\section*{Precharge time of a bitline pair: a wrong attempt and its repair}

\subsection*{1. Circuit and premises}

After a DRAM access one bitline of a pair stands at $V_{DD}$, the other at $0$. Precharge brings both to $V_{DD}/2$. Wanted: the time $t_{\mathrm{eq}}$ after which their difference is below a tolerance $d$, with $0<d<V_{DD}$. The attempt in Section 2 is \textbf{wrong}; the correct result is derived in Section 5.

Premises, which also set the range of validity:
\begin{itemize}
\item Each bitline is a single node with constant capacitance $C_{BL}$ to ground. There is no line resistance and no capacitance between the lines.
\item At $t=0$ the cells and the sense amplifier are already disconnected. The equaliser and both precharge transistors switch on at that instant.
\item Each conducting transistor is a constant linear conductance over the whole swing: $G_e$ between the lines, and the same $G_p>0$ from each line to an ideal source at $V_{DD}/2$.
\item Leakage, noise and charge injection from the gates are left out.
\item The start is $V_1(0)=V_{DD}$, $V_2(0)=0$, unless stated otherwise.
\end{itemize}

Measure the line voltages from the precharge level, and define the difference $\Delta$ and the common mode $m$:
\begin{equation}
x_i=V_i-\frac{V_{DD}}{2},\qquad \Delta=x_1-x_2,\qquad m=\frac{x_1+x_2}{2}.
\tag{1}
\end{equation}
Then $x_1(0)=-x_2(0)=V_{DD}/2$, so $\Delta(0)=V_{DD}$ and $m(0)=0$.

\paragraph{Cold model.} Take $V_{DD}$ = 1.1 V and $d$ = 1 mV. Assume $C_{BL}$ = 40 fF and, at a reference temperature of 300 K, $G_e$ = 40 $\mu$S and $G_p$ = 20 $\mu$S. Assume further that cooling to 77 K multiplies both channel conductances by $s$ = 2.5 and leaves $C_{BL}$ unchanged. The cold values are then $G_e$ = 100 $\mu$S and $G_p$ = 50 $\mu$S. Temperature enters through $s$ and nowhere else. All numbers below belong to this model, at 77 K unless marked otherwise.

\subsection*{2. The attempt (wrong)}

\emph{One of the following steps is false, and so is everything after it.}

Step 1. The equaliser current leaves one line and enters the other. It cancels in the charge balance of the pair:
\begin{equation}
C_{BL}\frac{\mathrm{d}}{\mathrm{d}t}(x_1+x_2)=-G_p\,(x_1+x_2).
\tag{W1}
\end{equation}

Step 2. Integrate:
\begin{equation}
m(t)=m(0)\,e^{-G_pt/C_{BL}}.
\tag{W2}
\end{equation}

Step 3. ``So the pair relaxes at the rate $G_p/C_{BL}$, and each line approaches the precharge level at that rate'':
\begin{equation}
x_i(t)=x_i(0)\,e^{-G_pt/C_{BL}},\qquad i=1,2.
\tag{W3}
\end{equation}

Step 4. Subtract the two lines:
\begin{equation}
\Delta_{\mathrm{wrong}}(t)=V_{DD}\,e^{-G_pt/C_{BL}}.
\tag{W4}
\end{equation}

Step 5. Set the residue equal to $d$:
\begin{equation}
t_{\mathrm{wrong}}=\frac{C_{BL}}{G_p}\ln\frac{V_{DD}}{d}\qquad\text{(wrong)}.
\tag{W5}
\end{equation}
With $C_{BL}/G_p$ = 0.800 ns and $\ln(V_{DD}/d)$ = 7.00, the wrong answer is 5.60 ns.

\subsection*{3. The symptom}

\textbf{The equaliser conductance is missing from the answer.} By (W5), a transistor connected straight across the two lines has no effect on how fast their difference decays. Two tests turn this into a contradiction.

\paragraph{Limit test.} Let $G_p\to0$ at fixed $G_e>0$. Then (W4) keeps $\Delta=V_{DD}$ at every finite time, and (W5) diverges. But the remaining circuit is a loop of two capacitors in series, total capacitance $C_{BL}/2$, closed by $G_e$. It discharges at the rate $2G_e/C_{BL}$ and reaches $d$ after
\begin{equation}
t_0=\frac{C_{BL}}{2G_e}\ln\frac{V_{DD}}{d}.
\tag{2}
\end{equation}
This is finite: 1.40 ns in the model, shorter than the 5.60 ns claimed with all three transistors on. The attempt thus has the precharge transistors slowing the equalisation, although they pull the high line down and the low line up.

\paragraph{Energy test.} Along (W3), $x_1=-x_2=\Delta/2$. The two precharge currents cancel at the source, which does no net work. The heat must therefore equal the drop in stored energy:
\begin{equation}
E_0=\frac12C_{BL}V_{DD}^2-2\cdot\frac12C_{BL}\left(\frac{V_{DD}}{2}\right)^2=\frac14C_{BL}V_{DD}^2.
\tag{3}
\end{equation}
The three conductances dissipate the power
\begin{equation}
P=G_e\Delta^2+G_p\,(x_1^2+x_2^2)=\frac12(2G_e+G_p)\,\Delta^2.
\tag{4}
\end{equation}
For a trial decay $\Delta=V_{DD}e^{-\lambda t}$ with $\lambda>0$, the total heat is
\begin{equation}
Q(\lambda)=\int_0^\infty P\,\mathrm{d}t=\frac{(2G_e+G_p)\,V_{DD}^2}{4\lambda}.
\tag{5}
\end{equation}
The attempt has $\lambda=G_p/C_{BL}$, hence $Q=(1+2G_e/G_p)\,E_0$. That is 60.5 fJ of heat out of 12.1 fJ released. For any $G_e>0$ the attempt violates energy conservation.

\subsection*{4. The faulty line}

The fault is (W3). Equations (W1) and (W2) are correct, but they describe the common mode. Step 3 hands the common-mode rate to each line separately, and so to the difference.

The equaliser dropped out of (W1) because the two node equations were added. The sum carries no information on $\Delta$. For the given start $m(0)=0$, and (W2) reads $0=0$: the mode whose rate was borrowed is not even excited.

To see the lost term, write Kirchhoff's current law at each line:
\begin{equation}
C_{BL}\frac{\mathrm{d}x_1}{\mathrm{d}t}=-G_px_1-G_e\,(x_1-x_2),
\tag{6}
\end{equation}
\begin{equation}
C_{BL}\frac{\mathrm{d}x_2}{\mathrm{d}t}=-G_px_2+G_e\,(x_1-x_2).
\tag{7}
\end{equation}
Move all terms of (6) to the left and insert (W3). In place of zero one finds
\begin{equation}
C_{BL}\frac{\mathrm{d}x_1}{\mathrm{d}t}+G_px_1+G_e\,(x_1-x_2)=G_e\,\Delta(0)\,e^{-G_pt/C_{BL}}.
\tag{8}
\end{equation}
The remainder is the whole equaliser current; (7) leaves the same remainder with opposite sign. So (W3) solves the circuit if and only if $G_e\Delta(0)=0$: no equaliser, or nothing to equalise.

At $t=0$ the high line loses $G_pV_{DD}/2$ = 27.5 $\mu$A through its precharge transistor and $G_eV_{DD}$ = 110.0 $\mu$A through the equaliser. The attempt keeps the smaller current and drops the larger.

\subsection*{5. The mended derivation}

Adding (6) and (7) returns (W1). Subtracting them makes the equaliser terms add:
\begin{equation}
C_{BL}\frac{\mathrm{d}\Delta}{\mathrm{d}t}=-(2G_e+G_p)\,\Delta.
\tag{9}
\end{equation}
Origin of the factor 2: a charge $q$ passed through the equaliser lowers $V_1$ by $q/C_{BL}$ and raises $V_2$ by the same amount. It reduces $\Delta$ by $2q/C_{BL}$.

In matrix form, (6) and (7) read
\begin{equation}
C_{BL}\frac{\mathrm{d}}{\mathrm{d}t}\begin{pmatrix}x_1\\x_2\end{pmatrix}
=-\begin{pmatrix}G_e+G_p&-G_e\\-G_e&G_e+G_p\end{pmatrix}\begin{pmatrix}x_1\\x_2\end{pmatrix}.
\tag{10}
\end{equation}
The eigenvector $(1,1)$ puts no voltage across the equaliser and has eigenvalue $G_p$. The eigenvector $(1,-1)$ has eigenvalue $2G_e+G_p$. Two nodes give two modes, common and differential, with time constants
\begin{equation}
\tau_{\mathrm{cm}}=\frac{C_{BL}}{G_p},\qquad \tau_{\mathrm{dm}}=\frac{C_{BL}}{2G_e+G_p}.
\tag{11}
\end{equation}
For an arbitrary start, the line that replaces (W3) is
\begin{equation}
x_{1,2}(t)=m(0)\,e^{-t/\tau_{\mathrm{cm}}}\pm\frac{\Delta(0)}{2}\,e^{-t/\tau_{\mathrm{dm}}},
\tag{12}
\end{equation}
with the upper sign for line 1. For the given start the first term vanishes and $\Delta(t)=V_{DD}\,e^{-t/\tau_{\mathrm{dm}}}$. This falls monotonically, so the difference is below $d$ for all times after
\begin{equation}
\boxed{\,t_{\mathrm{eq}}=\frac{C_{BL}}{2G_e+G_p}\ln\frac{V_{DD}}{d}\,}
\tag{13}
\end{equation}
In the cold model $\tau_{\mathrm{dm}}$ = 0.160 ns and $t_{\mathrm{eq}}$ = 1.12 ns. Each tenfold tightening of $d$ adds $\tau_{\mathrm{dm}}\ln10$ = 0.368 ns.

\paragraph{The tests again.}
\begin{itemize}
\item Limit: for $G_p\to0$, (13) goes over into (2). For $G_p>0$, $t_{\mathrm{eq}}<t_0$: the precharge transistors help.
\item Energy: with $\lambda=1/\tau_{\mathrm{dm}}$, (5) gives $Q=E_0$. Since $Q\propto1/\lambda$, no other rate balances the energy.
\item The equaliser takes the fraction $2G_e/(2G_e+G_p)$ of that heat, here 80\,\%. The total $E_0$ contains no conductance, so in this model cooling shortens the precharge and leaves its heat unchanged.
\end{itemize}

\subsection*{6. Size of the error at 77 K}

Divide (W5) by (13):
\begin{equation}
\rho=\frac{t_{\mathrm{wrong}}}{t_{\mathrm{eq}}}=1+\frac{2G_e}{G_p}.
\tag{14}
\end{equation}
For $G_e>0$ the slip overestimates the time, by a factor independent of $C_{BL}$, $V_{DD}$ and $d$. Three equal conductances give $\rho=3$; the model gives $\rho$ = 5. The excess time is
\begin{equation}
t_{\mathrm{wrong}}-t_{\mathrm{eq}}=\frac{2G_e\,C_{BL}}{G_p\,(2G_e+G_p)}\ln\frac{V_{DD}}{d}.
\tag{15}
\end{equation}

\begin{center}
\begin{tabular}{lcc}
\hline
 & 300 K & 77 K \\
\hline
$G_p$ ($\mu$S) & 20 & 50 \\
$2G_e+G_p$ ($\mu$S) & 100 & 250 \\
$\tau_{\mathrm{cm}}$ (ns) & 2 & 0.800 \\
$\tau_{\mathrm{dm}}$ (ns) & 0.400 & 0.160 \\
$t_{\mathrm{eq}}$, correct (ns) & 2.80 & 1.12 \\
$t_{\mathrm{wrong}}$ (ns) & 14.0 & 5.60 \\
excess (ns) & 11.2 & 4.48 \\
$\rho$ & 5 & 5 \\
\hline
\end{tabular}
\end{center}

\paragraph{Cooling does not expose the slip.} A common factor $s$ on both conductances divides (W5), (13) and (15) by $s$ and leaves $\rho$ unchanged. Both formulas predict the same speed-up, so the ratio of warm to cold times cannot tell them apart. Varying $G_e$ at fixed $G_p$ can. If cooling instead multiplies $G_e$ by $s_e$ and $G_p$ by $s_p$, then $\rho-1$ is multiplied by $s_e/s_p$, and the error factor grows for $s_e>s_p$.

\paragraph{The slip can hide the whole gain from cooling.} Compare the wrong cold time with the correct reference time:
\begin{equation}
\frac{t_{\mathrm{wrong}}(\text{cold})}{t_{\mathrm{eq}}(\text{reference})}=\frac{\rho}{s}.
\tag{16}
\end{equation}
Here the ratio is 2. The cold pair appears slower than the warm one, although it is faster by the factor 2.5.

\paragraph{Error in the residue.} The wrong rate sits in an exponent. At $t_{\mathrm{eq}}$, when the true difference equals $d$, (W4) predicts
\begin{equation}
\Delta_{\mathrm{wrong}}(t_{\mathrm{eq}})=V_{DD}\left(\frac{d}{V_{DD}}\right)^{1/\rho}.
\tag{17}
\end{equation}
This is 271 mV against the true 1 mV.

\paragraph{Error in sizing.} Allow a precharge slot $t_s$ = 1.5 ns. By (13), the residue at its end is at most $d$ if
\begin{equation}
2G_e+G_p\ge\frac{C_{BL}}{t_s}\ln\frac{V_{DD}}{d}.
\tag{18}
\end{equation}
The right side is 187 $\mu$S. The cold pair offers 250 $\mu$S and passes, with a residue of 93.3 $\mu$V. The attempt demands the same total from $G_p$ alone. It predicts a residue of 169 mV, rejects a design that meets the tolerance, and asks for 3.73 times the precharge conductance.

The plot below shows $\Delta(t)$ on a logarithmic scale for the cold model, with $G_e$ = 100 $\mu$S, $G_p$ = 50 $\mu$S and $C_{BL}$ = 40 fF. The correct line is steeper than the wrong one by the factor $\rho$ = 5 and crosses $d$ at 1.12 ns, inside the slot, while (W4) still stands at 169 mV when the slot ends. Even the equaliser alone ($G_p\to0$) reaches $d$ in time, at 1.40 ns.

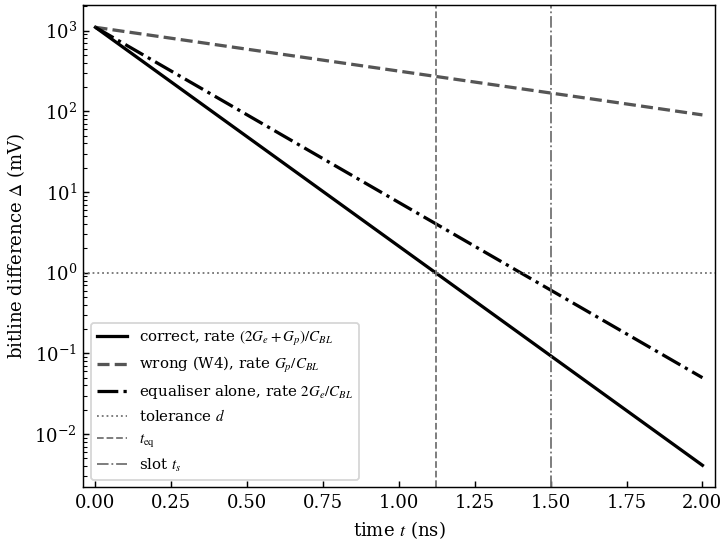

\subsection*{7. Where the common-mode rate belongs}

The rate $G_p/C_{BL}$ governs the mean level of the pair. Let the high line start short of the rail by $\delta$, with $0<\delta<V_{DD}-d$, and the low line at $0$. Then $m(0)=-\delta/2$ and $\Delta(0)=V_{DD}-\delta$. Require both $|\Delta|\le d$ and $|m|\le d_{\mathrm{cm}}$, with $0<d_{\mathrm{cm}}<\delta/2$. By (12) the two modes decay independently, so both conditions hold from
\begin{equation}
t_{\mathrm{pre}}=\max\left(\tau_{\mathrm{dm}}\ln\frac{V_{DD}-\delta}{d},\;\tau_{\mathrm{cm}}\ln\frac{\delta}{2d_{\mathrm{cm}}}\right)
\tag{19}
\end{equation}
onward. For $\delta$ = 100 mV and $d_{\mathrm{cm}}$ = 10 mV, the cold model needs 1.11 ns for the difference and 1.29 ns for the mean level. Here the mean level sets the time. A larger $G_e$ shortens the first entry of (19) and leaves the second unchanged; a larger $G_p$ shortens both.